A compact thermal model replaces the fourth-power phonon law at the buried oxide by one constant resistance, matched at a chosen power. In Fig. 1b this choice only shifts a line of unit slope up or down. The line underestimates the lattice rise below its matching power and overestimates it above.

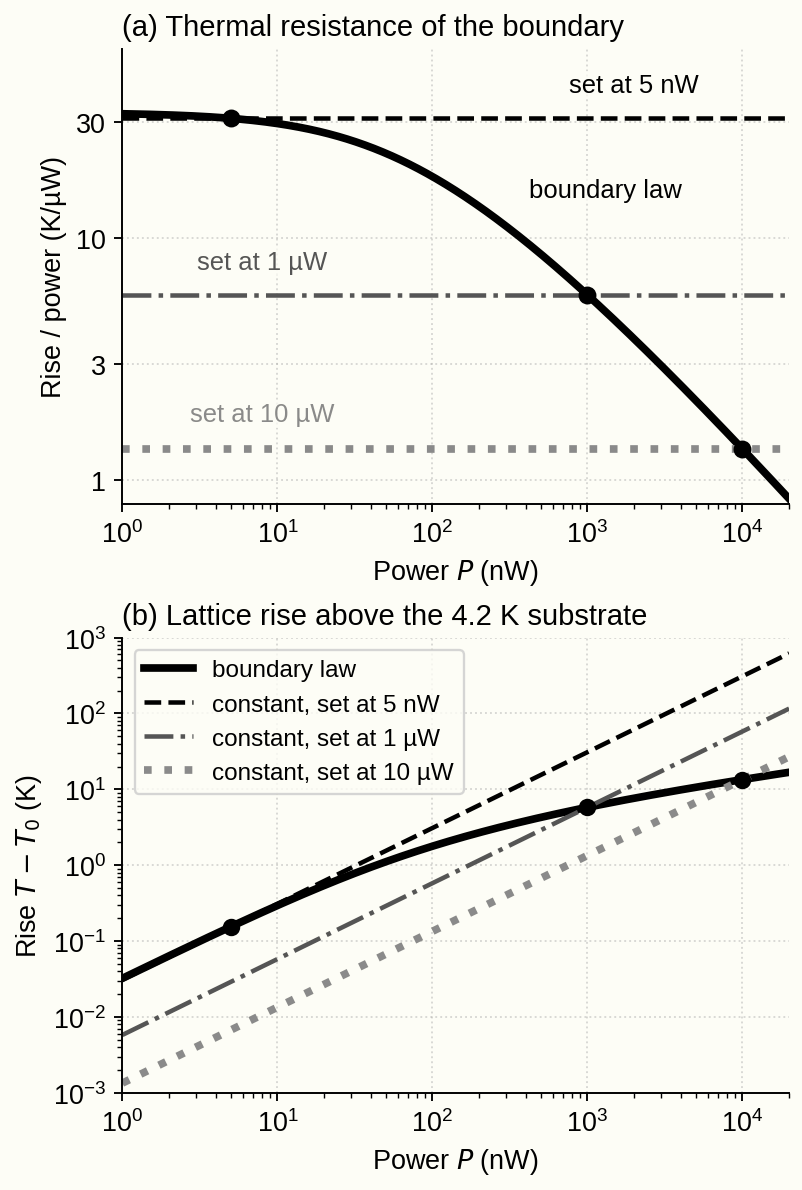

**Figure 1.** Calculated steady-state heating of a uniformly heated 1 µm × 1 µm silicon-on-insulator channel. (a) Rise per power; (b) lattice rise. Solid: boundary law, $T-T_0=T_0[(1+P/P_*)^{1/4}-1]$, with lattice temperature $T$, substrate temperature $T_0=4.2$ K, power $P$ and $P_*=32$ nW (assumed phonon transmission 0.5). Other lines: constant resistances matched at the dots. Electrons may be hotter than the lattice.

The best compromise between 5 nW and 10 µW can be found in Fig. 1a. On the logarithmic axis, the error factor is the vertical distance between a constant and the solid curve. The largest error is therefore smallest for a level midway between the dashed and dotted lines, which the curve crosses just left of the 1 µW dot. The outer levels differ by a factor of about 23, so even this optimum errs by $\sqrt{23}\approx4.8$ at both ends: too low at 5 nW, too high at 10 µW. Moving the matching power trades one error for the other.